Vacancy layering in cubic Ge₈Sb₂Te₁₁: pair energies from fluctuation intensities

Student: I have intensities from a simulation of cubic Ge₈Sb₂Te₁₁, and I'm asked for the temperature at which the vacancies start to layer. The simulation never went that cold. How can hot data tell me?

Lecturer: Through a model with two energies. Eleven Te atoms come with eleven sites on the fcc cation sublattice, and ten of these hold Ge or Sb. The vacancy fraction is therefore c = 1/11. Treat Ge and Sb as one kind of cation. Let n = 1 on a vacant site and n = 0 on a filled one. Each pair of vacancies, counted once, costs V1 at the nearest distance a/√2 and V2 at the second distance a, where a is the cubic lattice constant. Positive energies mean repulsion. More distant pairs cost nothing.

Student: Cations interact too. You dropped them.

Lecturer: They are inside V1 and V2. At each distance, V is the vacancy–vacancy energy plus the cation–cation energy minus twice the vacancy–cation energy. The remaining terms are constant at fixed composition.

Here are the readings. They were made for this exercise and rounded as data are. I(q) is the mean square vacancy fluctuation at wave vector q, divided by c(1−c). The three runs are independent, and the errors are standard errors.

Run 1: T = 700 K, q = (π/a)(1,1,1), called L: I = 3.9 ± 0.2
Run 2: T = 700 K, q = (2π/a)(1,0,0), called X: I = 0.68 ± 0.01
Run 3: T = 800 K, q at L: I = 2.8 ± 0.1

Find V1 and V2 from runs 1 and 2, then the layering temperature, and keep run 3 as a check. V1 and V2 are taken as independent of temperature.

Student: I still need a link between I and the energies.

Lecturer: Start from the mean-field free energy, with c_r the average vacancy occupation of site r:

F = ½ Σ V_rs c_r c_s + k_B T Σ [c_r ln c_r + (1−c_r) ln(1−c_r)].

Put c_r = c + N^(−1/2) Σ η_q exp(iq·r) for N sites. Fixed composition removes the linear term. The second derivative of the entropy bracket is 1/[c(1−c)], so with p = c(1−c) the quadratic part is

F₂ = ½ Σ [V(q) + k_B T/p] |η_q|²,

where V(q) is the sum of V_R exp(−iq·R) over the neighbours R of a site.

Student: That is a cost, not an intensity.

Lecturer: Add a small field term −Σ h_r n_r to the energy. Minimising gives η_q = h_q/[V(q) + k_B T/p]. In classical equilibrium the fluctuation–response theorem says that the mean square fluctuation is k_B T times this response. Division by p gives

I(q) = 1/[1 + pV(q)/(k_B T)].

With V = 0 this is 1, the value for randomly placed vacancies. The formula holds within mean field for fluctuations about the uniform arrangement, while the bracket is positive at every q, so that F₂ is positive for every wave.

Student: And V(q)? I'd expect the nearest neighbours to run the show.

Lecturer: Count them for alternate (111) planes. Of the twelve nearest neighbours of a site, six lie in its own plane and three in each adjacent plane. An alternating wave gives the first six the sign + and the other six the sign −, so V1 cancels. All six second neighbours lie in adjacent planes. Hence V(L) = −6V2.

Student: Fine, but some other wave vector might have a lower V(q). Then the vacancies would do something else first.

Lecturer: Then look at every q. Write x = cos(q_x a/2), and likewise y and z. The neighbour sums give

V(q) = 4V1(xy + yz + zx) + 2V2(2x² + 2y² + 2z² − 3).

Collect this into squares:

V(q) = −6V2 + (4/3)(V1 + V2)(x + y + z)² + (2/3)(2V2 − V1)[(x−y)² + (y−z)² + (z−x)²].

If V1 + V2 > 0 and 2V2 − V1 > 0, both added terms are non-negative. They vanish together when x = y = z = 0, which means q = (π/a)(±1,±1,±1) up to reciprocal lattice vectors. So L is the minimum for −V2 < V1 < 2V2. The two inequalities together also force V2 > 0.

Student: So on cooling, the bracket V(q) + k_B T/p reaches zero first at L.

Lecturer: Yes, at

k_B T_L = 6 V2 c(1−c).

Above T_L the uniform arrangement is a local minimum of F. Below it, a wave of alternately vacancy-rich and vacancy-poor (111) planes lowers F.

Student: "The (111) planes" is too neat. A cubic crystal has four such families.

Lecturer: All four have V = −6V2, so all four become unstable at T_L, and so do superpositions of them. The quadratic term doesn't choose among them. T_L marks the loss of stability towards layering; the choice of one family is a further premise about the final pattern.

Student: Now the inversion. Let me try. With u = 1/I at L, from run 1, I have u = 1 − 6pV2/(k_B T), so

V2 = (k_B T/p)(1−u)/6.

Lecturer: Good. At X the cosines are −1, 1 and 1, which gives V(X) = 6V2 − 4V1. Call w = 1/I at X. Then w = 1 + p(6V2 − 4V1)/(k_B T). Insert your V2:

V1 = (k_B T/p)(2 − u − w)/4.

Student: The numbers are p = 0.08264 and k_B T/p = 729.9 meV. So V2 = 90.5 meV and V1 = 49.8 meV. For the layering temperature I multiply V2 by 6p and divide by k_B.

Lecturer: You can, but substitute before you calculate. The factor p cancels:

T_L = T(1 − u) = T(1 − 1/I_L).

That gives T_L = 520.5 K.

Student: This looks too good. My reading has a relative error of 5.1 percent. Surely extrapolation makes it worse.

Lecturer: Differentiate. A small change dI_L changes u by −dI_L/I_L², so the standard errors obey

s(T_L) = T s(I_L)/I_L².

Divide by T_L:

s(T_L)/T_L = [s(I_L)/I_L] / (I_L − 1).

For I_L > 2 the relative error shrinks on the way from intensity to temperature. Here it becomes 1.8 percent, and T_L = 520.5 ± 9.2 K.

Student: You replaced a curve by its tangent.

Lecturer: Test it. Moving I_L down and up by its whole standard error in the full formula gives 510.8 K and 529.3 K. Each lies within 1 K of the tangent's value.

Student: Then V1. The reading at X has the smaller error bar, so the error of V1 must come mainly from L.

Lecturer: Compare errors in 1/I, because V1 is linear in those. They are s(u) = s(I_L)/I_L² = 0.013 and s(w) = s(I_X)/I_X² = 0.022. The intensity at X is below 1, so the inverse square enlarges its error; at L it reduces it. The larger share comes from X. With independent runs,

s(V2) = (k_B T/p) s(u)/6,
s(V1) = (k_B T/p) √[s(u)² + s(w)²]/4.

This gives V2 = 90.5 ± 1.6 meV and V1 = 49.8 ± 4.6 meV.

Student: To check that L really is the minimum, I need V1 + V2 and 2V2 − V1. I'll add the errors in quadrature.

Lecturer: Quadrature needs independent errors. V1 and V2 share u, and their covariance is (k_B T/p)² s(u)²/24. Go back to the independent quantities:

V1 + V2 = (k_B T/p)(8 − 5u − 3w)/12,
2V2 − V1 = (k_B T/p)(3w − u − 2)/12.

Now quadrature is allowed:

s(V1 + V2) = (k_B T/p) √[25 s(u)² + 9 s(w)²]/12,
s(2V2 − V1) = (k_B T/p) √[s(u)² + 9 s(w)²]/12.

Student: Does it matter?

Lecturer: Compare the two treatments, all in meV:

V1 + V2 = 140.3; error 5.6; with the covariance ignored 4.9
2V2 − V1 = 131.1; error 4.0; with the covariance ignored 5.6

Ignoring the covariance makes the first error too small and the second too large. A positive covariance adds to the variance of a sum and subtracts from that of a difference.

Student: Both combinations are positive by more than ten standard errors, so the minimum is at L.

Lecturer: Within the two-energy model, yes. That step can't be skipped: the reading at L alone gives V2, but it doesn't show that no other wave becomes unstable at a higher temperature. The reading at X supplies V1 and closes that gap.

Student: I'm still uneasy. Two readings and two unknowns will fit anything.

Lecturer: That is why run 3 was held back. With V2 fixed, the model predicts at the second temperature T′ = 800 K

I′ = 1/(1 − T_L/T′) = 2.86.

Its error follows from that of T_L:

s(I′) = I′² s(T_L)/T′ = 0.09.

Student: Run 3 reads 2.8. The difference is 0.06.

Lecturer: Run 3 has its own error and is independent of run 1, so the error of the difference is the root of the sum of squares, 0.14. The difference is smaller than that. The reading agrees with the predicted temperature dependence.

On cooling, the line for L reaches zero at T_L = 520.5 K, while the line for X is still well above zero; the point from run 3 lies close to the line for L. The lines show the bracket V(q) + k_B T/p against temperature, with c = 1/11, V1 = 49.8 meV and V2 = 90.5 meV held fixed. The points are k_B T/(pI) from the three readings, and only runs 1 and 2 were used to fix the lines.

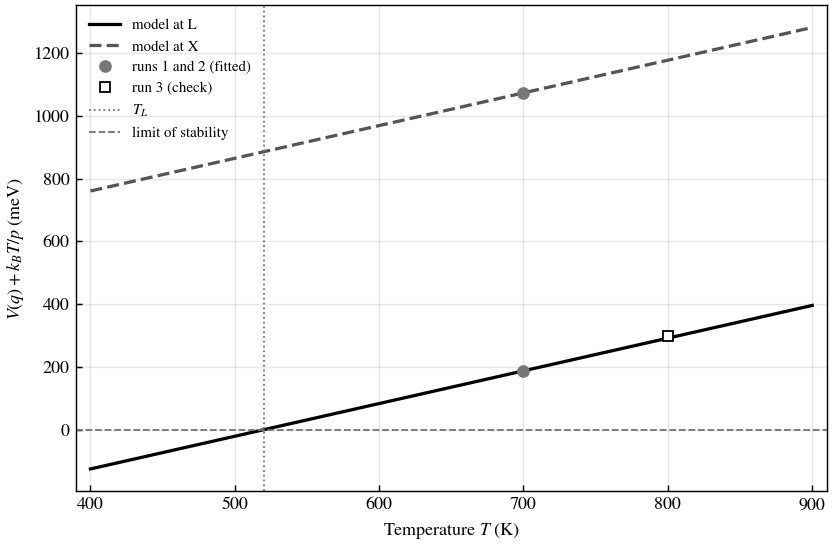

Student: Does it confirm V1 as well?

Lecturer: No. V1 cancels at L, at every temperature. Run 3 tests V2 and its constancy between the two temperatures. A test of V1 needs a wave vector where V1 enters. Take q = (2π/a)(1,½,0), called W. Its cosines are −1, 0 and 1, so V(W) = 2V2 − 4V1, and the fitted energies predict

1/I_W = w − (2/3)(1 − u), or I_W = 1.03.

The error of this prediction is I_W² √[s(w)² + (4/9)s(u)²] = 0.02. A further run at 700 K that differed from it by many combined standard errors would contradict the two-energy mean-field description.

Student: So my answer is V1 = 49.8 ± 4.6 meV, V2 = 90.5 ± 1.6 meV, and loss of stability towards layered vacancies at 520.5 ± 9.2 K.

Lecturer: With its premises attached: a single kind of cation, two temperature-independent pair energies, mean-field fluctuations, and readings made for the exercise. The errors quoted are those carried over from the readings.